## How does site blocking by nitrogen shift the crystallisation temperature?

I am modelling a nitrided Hf silicate gate dielectric in a 1 s spike anneal. A crystal nucleus in my model needs $n$ anion sites free of nitrogen, and the nitrogen is placed at random and cannot move. I use the nucleation rate

$$R(y,T)=R_0(1-y)^n e^{-E/kT},$$

where $y$ is the fraction of anion sites that hold nitrogen. Where does the factor $(1-y)^n$ come from, and what does it do to the crystallisation temperature? Is there a version small enough that every arrangement of the nitrogen can be written down?

---

## Answer

Two anion sites are enough. They give

$$T_x(y)=\frac{E}{k\left[\ln(R_0t)+2\ln(1-y)\right]},$$

and replacing 2 by $n$ gives the general result. The bracket must be positive.

### Premises

- Each anion site holds nitrogen with probability $y$ and oxygen otherwise, independently of the other sites. The arrangement stays frozen during the anneal.
- A nucleus can form if all its required sites hold oxygen. One nitrogen atom among them sets the rate to zero.
- The barrier $E>0$ and the prefactor $R_0$ depend on neither $y$ nor $T$. $R_0$ is the prefactor of the whole film without nitrogen, in events per unit time.
- The spike is replaced by a constant absolute temperature $T$ held for a time $t$.
- $T_x$ is the temperature at which the expected number of nucleation events in $t$, averaged over the nitrogen arrangements, equals 1. An event leaves the rate unchanged.

### Two sites, four arrangements

One site would give a single factor $1-y$. Two sites are the smallest case in which a product of site probabilities appears. Let one pair of sites carry the whole prefactor $R_0$. The last column is for $y=$ 0.2.

| Left site | Right site | Rate | Probability | Value |
|---|---|---|---|---|
| O | O | $R_0e^{-E/kT}$ | $(1-y)^2$ | 0.64 |
| O | N | 0 | $(1-y)y$ | 0.16 |
| N | O | 0 | $y(1-y)$ | 0.16 |
| N | N | 0 | $y^2$ | 0.04 |

Only the first row contributes to the mean rate. The expected number of events is therefore

$$\langle m\rangle=R_0t\,(1-y)^2e^{-E/kT}.$$

Setting $\langle m\rangle=1$ and taking the logarithm gives

$$\frac{E}{kT_x}=\ln(R_0t)+2\ln(1-y),$$

which is the two-site formula above. Since $\langle m\rangle$ rises with $T$, there is at most one solution.

### Numbers

Take an assumed barrier $E=$ 3.5 eV and an assumed prefactor $R_0=$ 10¹⁴ s$^{-1}$. These are model parameters, so the temperatures below belong to the model and not to a particular Hf silicate. Without nitrogen, $\ln(R_0t)=$ 32.2 and $T_x(0)=$ 1260 K.

For comparison, the last column uses a larger nucleus with an assumed $n=$ 20, and the same $E$ and $R_0$.

| $y$ | $T_x$ for two sites (K) | $T_x$ for the larger nucleus (K) |
|---|---|---|
| 0 | 1260 | 1260 |
| 0.1 | 1268 | 1348 |
| 0.2 | 1278 | 1462 |
| 0.3 | 1288 | 1618 |

At $y=$ 0.2 the two-site shift is 17.7 K, and the shift for the larger nucleus is 202 K.

### From two sites to $n$

For $n$ required sites there are $2^n$ arrangements, and one of them has oxygen everywhere. Independence gives it the probability $(1-y)^n$. If the film contains many candidate nuclei, their expected event numbers add, even when candidates share sites, because expectation is linear. With $R_0$ as the sum of their prefactors,

$$T_x(y)=\frac{E}{k\left[\ln(R_0t)+n\ln(1-y)\right]}.$$

The comparison with the pair is simplest in reciprocal temperature:

$$\frac1{T_x(0)}-\frac1{T_x(y)}=-\frac{nk}{E}\ln(1-y).$$

At fixed $E$, $R_0t$ and $y$, this difference is $n/2$ times that of the pair. The shift in kelvin grows faster than that. With $L=\ln(R_0t)$ and $\lambda=-\ln(1-y)$,

$$T_x(y)-T_x(0)=T_x(0)\,\frac{n\lambda}{L-n\lambda},$$

and the denominator shrinks as $n$ grows. In the example $n/2$ is 10, while the ratio of the two shifts is 11.4.

The initial slope follows by differentiation:

$$\left.\frac{dT_x}{dy}\right|_{y=0}=\frac{nk\,T_x(0)^2}{E}.$$

For the pair, this tangent gives a shift of 15.6 K at $y=$ 0.2, less than the full formula gives.

How does the size of the nucleus change the rise of $T_x$ with nitrogen content? The plot shows $T_x(y)$ for the pair and for $n=$ 20, the latter also with its initial tangent, at fixed $E=$ 3.5 eV, $R_0=$ 10¹⁴ s$^{-1}$ and $t=$ 1 s. Both curves start at the same temperature, but the one for the larger nucleus climbs much faster and bends upwards away from its tangent.

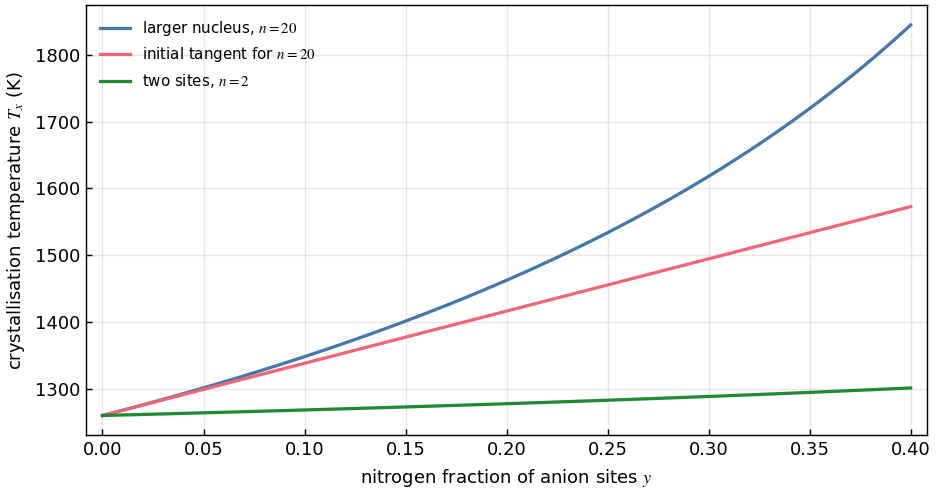

### Why the bracket must be positive

Since $e^{-E/kT}<1$ at every finite temperature, $\langle m\rangle$ stays below $R_0t(1-y)^n$. It can reach 1 only if that bound exceeds 1. For $R_0t>1$ this means

$$y<1-(R_0t)^{-1/n}.$$

For the larger nucleus the limit is $y=$ 0.800. For the pair, the oxygen fraction $1-y$ must exceed 1.00 × 10⁻⁷. Beyond the limit, no finite temperature in this model gives one expected event in the time $t$. A negative value from the formula is not a crystallisation temperature.

### What "one expected event" means

The nitrogen is frozen, so an average of 1 does not mean one event in every arrangement. Write $p=(1-y)^2$, and let events in an open pair occur independently at its constant rate (a Poisson process). At $T_x$ an open pair expects $1/p$ events and a blocked pair none. The probability of at least one event is then

$$P_1=p\left(1-e^{-1/p}\right),$$

which is 0.506 at $y=$ 0.2.

Now divide $R_0$ equally among $M$ separate pairs with independent arrangements. The expected total, and hence $T_x$, is unchanged. The probability of at least one event becomes

$$P_M=1-\left[1-p+p\,e^{-1/(Mp)}\right]^M\;\longrightarrow\;1-e^{-1}\qquad(M\to\infty),$$

because $1-e^{-1/(Mp)}=1/(Mp)+O(M^{-2})$. The limit is 0.632 for every fixed $y$ at which $T_x$ exists. In the limit $M\to\infty$ at fixed $y$, $T_x$ therefore marks the same nucleation probability at each such nitrogen content.

### If the number of nitrogen atoms is fixed

"Placed at random" can also mean that exactly $K$ nitrogen atoms are distributed over $N$ sites, with all placements equally likely. The two sites are then correlated. With $y=K/N$,

$$p_N=\frac{(N-K)(N-K-1)}{N(N-1)}=(1-y)^2-\frac{y(1-y)}{N-1}.$$

For an assumed cell of 10 sites with 2 nitrogen atoms, $p_N=$ 0.622, compared with 0.640 for independent sites. Putting $p_N$ in place of $(1-y)^2$ raises $T_x$ from 1277.6 K to 1278.8 K. As $N\to\infty$ at fixed $y$, the correction vanishes and the independent-site formula returns.